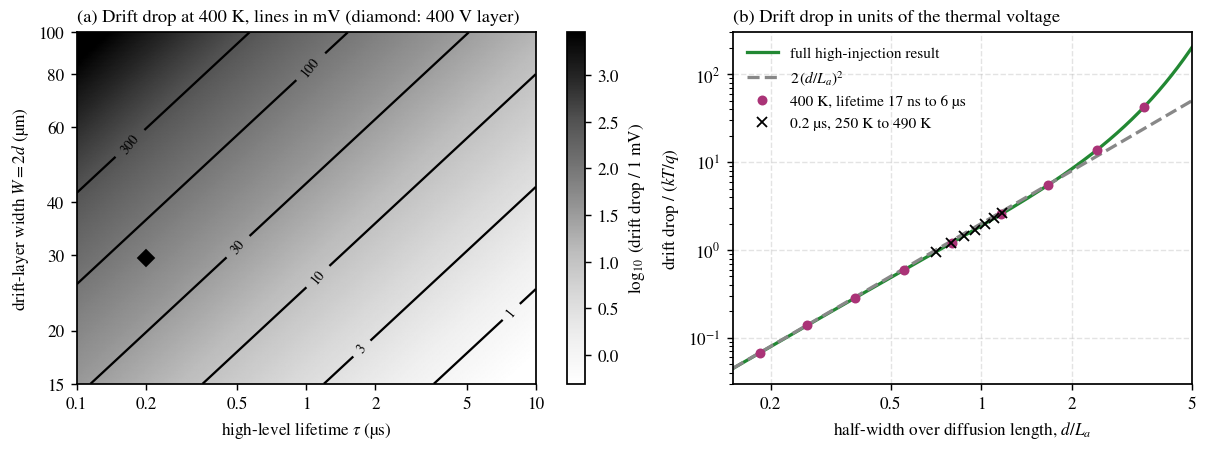

A power diode carries its current through a layer flooded with electrons and holes. How much voltage does that layer cost? This model of a silicon-like diode leaves out the share lost at the junctions.

At a fixed current and carrier lifetime, the amount of stored charge is fixed. Make the layer twice as wide and the same charge is spread half as densely, over twice the distance. The voltage should rise fourfold.

Try it in panel (a). The diamond, a layer about 30 µm wide, costs roughly 65 mV. Go straight up to 60 µm and read the line you meet: the rise is somewhat more than fourfold.

Panel (b) shows where the excess comes from. Its horizontal axis compares half the layer's width, $d$, with $L_a$, the distance carriers typically spread before they recombine. On the green curve the diamond, near 1, lies about 6% below the dashed square law; the doubled layer, near 2, about 6% above. Beyond, the gap widens: too few carriers reach the middle.

Now double once more, to 120 µm. Panel (a) has run out, but panel (b) hasn't: read the green curve at 4 and multiply by 34.5 mV, the thermal voltage $kT/q$ at 400 K. You should get about 2.5 V; the square law promises only 1.1 V.

The calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
